# Helicity harmonics of general spin and the band parameters of an acceptor

## Conventions

Angular momenta are in units of $\hbar$, with Condon–Shortley phases. The unit vector $\mathbf n$ has polar angles $\theta,\varphi$, and $\chi_\sigma$ is the spin-$S$ state with $S_z=\sigma$. The tensor harmonics

$$Y^{LS}_{JM}(\mathbf n)=\sum_{m,\sigma}\langle Lm\,S\sigma|JM\rangle\,Y_{Lm}(\mathbf n)\,\chi_\sigma$$

are orthonormal eigenfunctions of $\mathbf L^2$, $\mathbf J^2$ and $J_z$, where $\mathbf J=\mathbf L+\mathbf S$. Rotation matrices are

$$D^J_{M\lambda}(\varphi,\theta,\psi)=e^{-iM\varphi}d^J_{M\lambda}(\theta)e^{-i\lambda\psi},\qquad d^J_{M\lambda}=\langle JM|e^{-i\theta J_y}|J\lambda\rangle ,$$

and omitted arguments are $(\varphi,\theta,0)$. The rotated spinor $\chi_\lambda(\mathbf n)=\sum_\sigma D^S_{\sigma\lambda}\chi_\sigma$ has helicity $\mathbf S\cdot\mathbf n=\lambda$.

## Theorem

Let $J-S$ be an integer and $\lambda$ one of $-S,\dots,S$. A common eigenfunction of $\mathbf J^2$, $J_z$ and $\mathbf S\cdot\mathbf n$ exists if and only if $J\ge|\lambda|$. Normalised, it is, up to a phase,

$$Z^\lambda_{JM}=\sum_L U_{L\lambda}Y^{LS}_{JM}=a_\lambda(\theta,\varphi)\,\chi_\lambda(\mathbf n),\tag{1}$$

$$U_{L\lambda}=\sqrt{\frac{2L+1}{2J+1}}\,\langle L0\,S\lambda|J\lambda\rangle,\qquad a_\lambda=\sqrt{\frac{2J+1}{4\pi}}\,D^{J*}_{M\lambda}.$$

The matrix $U$ is orthogonal. The amplitude $a_\lambda$ is a spin-weighted harmonic of weight $\lambda$, meaning here that turning the local frame by $\psi$ about $\mathbf n$ multiplies it by $e^{i\lambda\psi}$. For $0<\theta<\pi$ its weight is shifted by

$$\Big(\mp\partial_\theta+\frac{i}{\sin\theta}\,\partial_\varphi+\lambda\cot\theta\Big)a_\lambda=c_\pm\,a_{\lambda\pm1},\qquad c_\pm=\sqrt{(J\mp\lambda)(J\pm\lambda+1)}.\tag{2}$$

## Proof

Insert $Y_{Lm}=\sqrt{(2L+1)/4\pi}\,D^{L*}_{m0}$ and $\chi_\sigma=\sum_\lambda D^{S*}_{\sigma\lambda}\chi_\lambda(\mathbf n)$ into the tensor harmonic. The Clebsch–Gordan series

$$\sum_{m,\sigma}\langle Lm\,S\sigma|JM\rangle D^{L*}_{m0}D^{S*}_{\sigma\lambda}=\langle L0\,S\lambda|J\lambda\rangle D^{J*}_{M\lambda}$$

gives $Y^{LS}_{JM}=\sum_\lambda U_{L\lambda}a_\lambda\chi_\lambda(\mathbf n)$, with $|\lambda|\le\min(J,S)$. By the symmetry of the coefficients,

$$U_{L\lambda}=(-1)^{S+\lambda}\langle J,-\lambda;S\lambda|L0\rangle ,$$

so their orthogonality makes $U$ orthogonal, and inversion yields (1). The $2\min(J,S)+1$ functions $Z^\lambda_{JM}$ are as many as the allowed $L$. They therefore span the space of given $J,M$, which leaves no state with $|\lambda|>J$.

The weight follows from the factor $e^{-i\lambda\psi}$ in $D$. For (2), abbreviate $d_\lambda=d^J_{M\lambda}$. Differentiating its definition, and using $J_ze^{-i\theta J_y}=e^{-i\theta J_y}(J_z\cos\theta-J_x\sin\theta)$, gives

$$\partial_\theta d_\lambda=-\tfrac12(c_+d_{\lambda+1}-c_-d_{\lambda-1}),\qquad \frac{M-\lambda\cos\theta}{\sin\theta}\,d_\lambda=-\tfrac12(c_+d_{\lambda+1}+c_-d_{\lambda-1}).$$

Their sum and difference, with $M$ replaced by $-i\partial_\varphi$, are (2). ∎

## Inverse problem: a germanium acceptor

**Model.** A hole in the fourfold $j=3/2$ band carries spin $S=3/2$. The premises are an isolated, isotropic band quadratic in the wave vector $\mathbf k$, and a point charge screened by a constant $\varepsilon$. This is the spherical Luttinger model,

$$H=\frac{\hbar^2}{2m_e}\Big[\big(\gamma_1+\tfrac52\gamma\big)k^2-2\gamma\,(\mathbf k\cdot\mathbf S)^2\Big]-\frac{e^2}{4\pi\varepsilon_0\varepsilon r},$$

with hole energy counted from the band edge into the band. Define $A=\gamma_1-2\gamma$ and $B=\gamma_1+2\gamma$, and require $0<A<B$. For $\varepsilon$ take the compiled static value for Ge at room temperature, 16.2 (Ioffe Institute). The Rydberg energy divided by $\varepsilon^2$ is then $R_*$ = 51.8 meV.

**Data.** The following binding energies are made for the exercise, with independent standard errors.

| Level | Binding energy (meV) | Error (meV) |
|---|---|---|
| lowest $J=3/2$, even parity | $E_1$ = 8.80 | 0.05 |
| lowest $J=1/2$, odd parity | $E_2$ = 0.550 | 0.010 |

Find $\gamma_1$, $\gamma$ and their errors.

### Inversion formulas

With $\rho=B/A$,

$$E_1=\frac{R_*}{A}\,w(\rho),\qquad E_2=\frac{R_*}{4B},\qquad \frac{E_1}{E_2}=4\rho\,w(\rho),\tag{3}$$

where $-w$ is the lowest eigenvalue of the dimensionless operator

$$h=\frac{k^2}{2}\begin{pmatrix}1+\rho&1-\rho\\1-\rho&1+\rho\end{pmatrix}-\frac2r\tag{4}$$

on the radial functions with $L=0,2$. The ratio $E_1/E_2$ determines $\rho$ uniquely.

**Derivation.** In momentum space set $\mathbf n=\mathbf k/k$. The kinetic energy is diagonal in the $Z^\lambda_{JM}$, with eigenvalues $\hbar^2k^2g_\lambda/2m_e$, where $g_{\pm3/2}=A$ (heavy holes) and $g_{\pm1/2}=B$ (light holes). By (1), its matrix between tensor harmonics is $\hbar^2k^2/2m_e$ times

$$\sum_\lambda U_{L\lambda}\,g_\lambda\,U_{L'\lambda}.$$

Fourier transformation preserves $L$, so the Coulomb term is diagonal in $L$. Both terms conserve the parity $(-1)^L$.

For $J=1/2$ the theorem excludes $\lambda=\pm3/2$, and the sum is $B\delta_{LL'}$. Odd parity selects $L=1$. The levels form a hydrogenic p series of mass $m_e/B$, whose lowest member has principal quantum number 2. This gives $E_2$.

For $J=3/2$ even parity selects $L=0,2$, with

$$U_{0\lambda}=\tfrac12,\qquad U_{2,\pm3/2}=\tfrac12,\qquad U_{2,\pm1/2}=-\tfrac12 .$$

The sum is $(A+B)/2$ on the diagonal and $(A-B)/2$ off it. Measuring lengths in $\varepsilon A$ Bohr radii and energies in $R_*/A$ gives (4) and $E_1$.

**Uniqueness.** Let $T_h$ and $T_l$ be the heavy- and light-hole parts of the mean kinetic energy in the $J=3/2$ level. The Hellmann–Feynman theorem gives $\partial E_1/\partial\ln A=-T_h$ and $\partial E_1/\partial\ln B=-T_l$. By (3), $E_1$ is homogeneous of degree $-1$ in $A,B$, so $T_h+T_l=E_1$. With $\eta=T_h/E_1$,

$$d\ln E_1=-\eta\,d\ln A-(1-\eta)\,d\ln B,\qquad \frac{d\ln(\rho w)}{d\ln\rho}=\eta .\tag{5}$$

If $\eta$ vanished, the state would be purely light. Reversing the sign of its $L=2$ part would make it purely heavy at the same Coulomb energy and lower kinetic energy, which is impossible for the lowest state. Hence $\eta>0$, and $4\rho w$ rises strictly from its hydrogenic value 4 at $\rho=1$. ∎

### Solution

Expand each radial function in normalised Gaussians proportional to $k^Le^{-xk^2/2}$, with $x=2^n$ and $n=-7,\dots,6$. In position space these are proportional to $r^Le^{-r^2/2x}$. For basis functions $i,j$ put $\nu_i=L_i+\tfrac32$, $\nu=(\nu_i+\nu_j)/2$ and $y=(x_i+x_j)/2$. Gaussian integration gives the radial overlap and the matrix elements

$$I_{ij}=\frac{\Gamma(\nu)\,x_i^{\nu_i/2}x_j^{\nu_j/2}}{\sqrt{\Gamma(\nu_i)\Gamma(\nu_j)}\;y^{\nu}},\qquad (k^2)_{ij}=\frac{\nu}{y}\,I_{ij},$$

$$\Big(\frac1r\Big)_{ij}=\delta_{L_iL_j}\,\frac{\Gamma(\nu-\frac12)}{\Gamma(\nu)}\sqrt{\frac{y}{x_ix_j}}\;I_{ij}.$$

The generalised eigenproblem of (4), with overlap matrix $\delta_{L_iL_j}I_{ij}$, supplies $w(\rho)$.

The ratio $E_1/E_2=4\rho\,w(\rho)$, which does not depend on $\varepsilon$, is plotted against $\rho$ as computed in this basis. It rises steadily from the hydrogenic value 4 at $\rho=1$ and meets the value given by the data once, at $\rho$ = 7.55. Keeping only the $L=0$ entry of (4) would give the lower curve, $8\rho/(1+\rho)$, which stays below 8, so the data cannot be matched without the $L=2$ component.

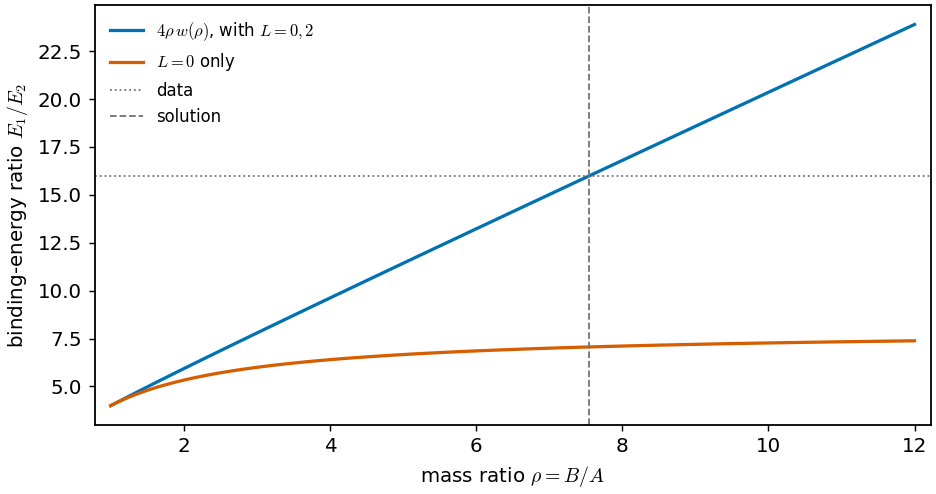

The data give $E_1/E_2$ = 16. Iterating $\rho\leftarrow E_1/(4E_2w(\rho))$, a map whose logarithmic slope is $1-\eta$, leads to

$\rho$ = 7.55, $w$ = 0.530, $\eta$ = 0.842.

Extending the basis to $n=-9,\dots,8$ changes $w$ by the relative amount 1 × 10⁻⁵. From (3), $B=R_*/4E_2$ = 23.6 and $A=B/\rho$ = 3.12. The model's heavy and light masses are 0.320 $m_e$ and 0.0424 $m_e$, and

$\gamma_1=(A+B)/2$ = 13.3, $\gamma=(B-A)/4$ = 5.11.

### Propagation of errors

Let $\delta_i=\delta E_i/E_i$. To first order at fixed $\varepsilon$, equations (3) and (5) give

$$\frac{\delta B}{B}=-\delta_2,\qquad \frac{\delta A}{A}=-\frac{\delta_1}{\eta}+\frac{1-\eta}{\eta}\,\delta_2 .$$

Therefore $\delta\gamma_1=p_1\delta_1+p_2\delta_2$ and $\delta\gamma=q_1\delta_1+q_2\delta_2$, with

$$p_1=-\frac{A}{2\eta},\quad p_2=\frac12\Big(\frac{1-\eta}{\eta}A-B\Big),\quad q_1=\frac{A}{4\eta},\quad q_2=-\frac14\Big(\frac{1-\eta}{\eta}A+B\Big).$$

The relative standard errors of the data are $u_1$ = 0.57 % and $u_2$ = 1.8 %. Since they are independent, the variances of $\gamma_1$ and $\gamma$ are $\sum_ip_i^2u_i^2$ and $\sum_iq_i^2u_i^2$, and their covariance is $\sum_ip_iq_iu_i^2$. The errors of $A$ and $B$ add in quadrature in the same way.

| Parameter | Value | Standard error |
|---|---|---|
| $A$ | 3.120 | 0.024 |
| $B$ | 23.57 | 0.43 |
| $\gamma_1$ | 13.34 | 0.21 |
| $\gamma$ | 5.11 | 0.11 |

The purely light-hole level $E_2$ contributes the larger part of the variance of both $\gamma_1$ and $\gamma$, and their correlation coefficient is 0.995. Dropping the covariance would assign to $A=\gamma_1-2\gamma$ an error of 0.30 instead of 0.024.

The dielectric constant enters (3) through $R_*\propto\varepsilon^{-2}$. At fixed data, an error $\delta\varepsilon$ thus changes all four parameters by the common fraction $-2\,\delta\varepsilon/\varepsilon$ to first order, and leaves the mass ratio $\rho$ and the heavy-hole share $\eta$ unchanged.